Silicon deposition through SiCl₂: what if the gas is not pure halide?

Silicon is carried from a hot source to a cooler seed by SiCl₄(g) + Si(s) = 2 SiCl₂(g). The equilibrium constant is K = p(SiCl₂)²/p(SiCl₄), which has the dimension of a pressure. It is K₁ at the source and K₂ at the seed, with K₁ > K₂.

Premises: the gas is ideal, both zones reach equilibrium with pure solid silicon at the same total pressure P, and SiCl₄ and SiCl₂ are the sole halide species. The yield Y is the amount of silicon deposited per mole of SiCl₄ fed.

The assumption examined here is a further one: the gas contains nothing but these halides.

STEP 1. Find where the assumption enters

Per mole of SiCl₄ fed, let x moles have reacted. The gas then holds 1 − x moles of SiCl₄ and 2x moles of SiCl₂.

Predict: what is the total amount of gas?

It is 1 + x, and this is where the assumption enters. The partial pressures give

K = 4Px²/[(1 − x)(1 + x)], so x = √[K/(K + 4P)].

The gas leaves the source with x₁ and the seed with x₂, so Y = x₁ − x₂.

STEP 2. Recover the optimum for pure halide

Differentiation gives dx/d ln P = −x(1 − x²)/2. Y is therefore stationary when

x₁(1 − x₁²) = x₂(1 − x₂²) = g.

Dividing x₁ − x₂ = x₁³ − x₂³ by x₁ − x₂ gives x₁² + x₁x₂ + x₂² = 1.

Predict: what is the ratio x₁/x₂?

Since K = 4Px²/(1 − x²), the stationary condition turns K₁/K₂ into (x₁/x₂)³. Hence x₁/x₂ = q, where q = (K₁/K₂)^(1/3). With S = √(q² + q + 1),

x₁ = q/S, x₂ = 1/S, Y* = (q − 1)/S,

P* = K₂q(q + 1)/4 = (K₁K₂)^(1/3)[K₁^(1/3) + K₂^(1/3)]/4.

The second derivative of Y with respect to ln P is −3g(x₁² − x₂²)/4 at this point. It is negative, so the point is a maximum.

STEP 3. Drop the assumption

Let r moles of argon accompany each mole of SiCl₄ fed and pass through both zones unreacted. P still means the total pressure, argon included. Write ξ for the new conversion. The total amount is now 1 + ξ + r, and

K = 4Pξ²/[(1 − ξ)(1 + ξ + r)].

Rearranged, with x the pure-halide value at the same K and P,

ξ² = x²[1 + r(1 − ξ)].

To first order in r, this gives ξ = x + (r/2)x(1 − x).

Predict: argon raises the conversion in both zones. Does the yield rise or fall?

Subtract the two zones at P*:

δY = (r/2)(x₁ − x₂)(1 − x₁ − x₂).

From Step 2, (x₁ + x₂)² = 1 + x₁x₂, which exceeds 1. The yield falls, because the gas leaving the seed retains more additional SiCl₂ than the source supplies. Y is stationary at P*, so moving the pressure by an amount of order r changes Y at order r². The first correction to the maximum is therefore

δY*/Y* = −(r/2)[(q + 1)/S − 1].

STEP 4. Find the new optimum pressure

The argon term (r/2)x(1 − x) adds rg(x₁ − x₂)/2 to dY/d ln P at P*.

Predict: must the pressure go up or down?

The added slope is positive, so it goes up. Dividing the slope by the magnitude of the second derivative gives

δP*/P* = 2r/[3(x₁ + x₂)] = 2rS/[3(q + 1)].

STEP 5. Put in the temperatures

Take the source at 1600 K and the seed at 1300 K. The model uses K = p° exp[ΔS°/R − ΔH°/(RT)] with p° = 1 bar, an assumed reaction enthalpy ΔH° = 320 kJ/mol and an assumed reaction entropy ΔS° = 210 J/(mol K), both independent of temperature. The numbers below belong to this model.

K₁ = 3.33 bar, K₂ = 0.0129 bar, q = 6.36

Pure halide: P* = 0.151 bar, Y* = 0.775

Now feed r = 0.1 mole of argon per mole of SiCl₄.

Predict: which changes by the larger fraction, the optimum pressure or the maximum yield?

First-order correction:
• optimum pressure: up by 6.26 %, to 0.161 bar
• maximum yield: down by 0.322 %, to 0.7728

Solving the argon equation without expansion in r and locating the maximum numerically gives a pressure rise of 6.26 % and a yield loss of 0.301 %.

The pressure changes by the larger fraction: the first-order shift is 19.4 times the fractional loss of yield. In this model, the pure-halide assumption therefore matters more for the pressure setting than for the silicon obtained per mole of SiCl₄.

The maximum of the yield moves clearly to higher pressure as argon is added, but its height drops only a little. The curves give Y against the total pressure P from the full argon equation, with the source held at 1600 K and the seed at 1300 K. The argon feeds r = 1 and r = 3 are much larger than the one in Step 5, so that the shift can be seen.

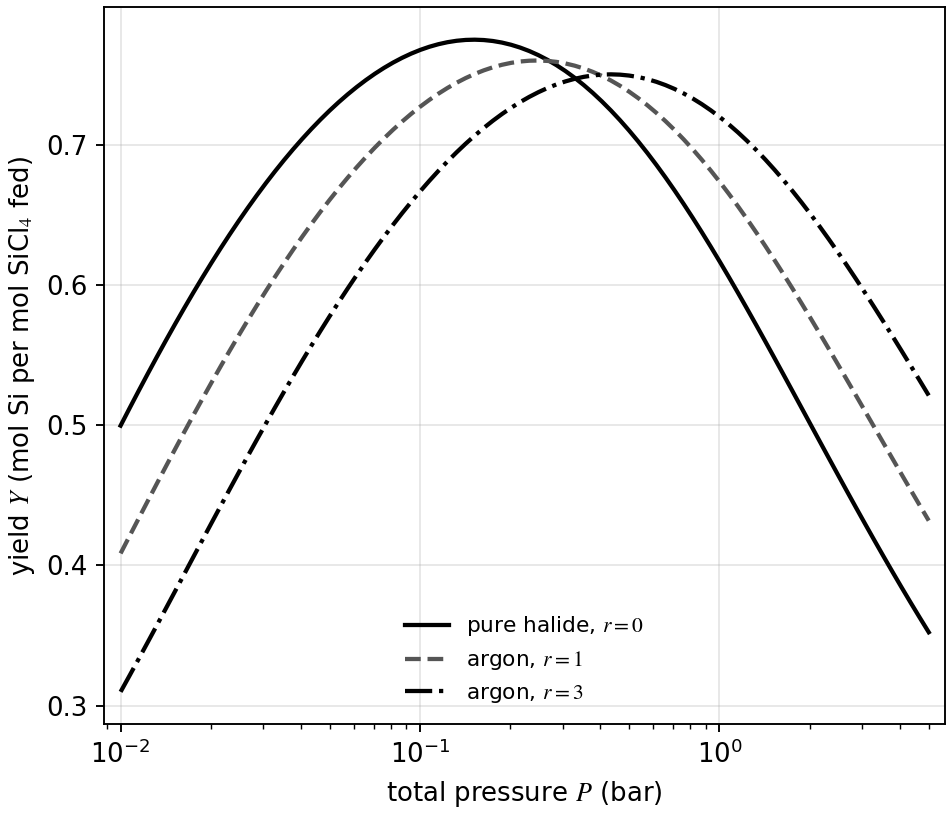

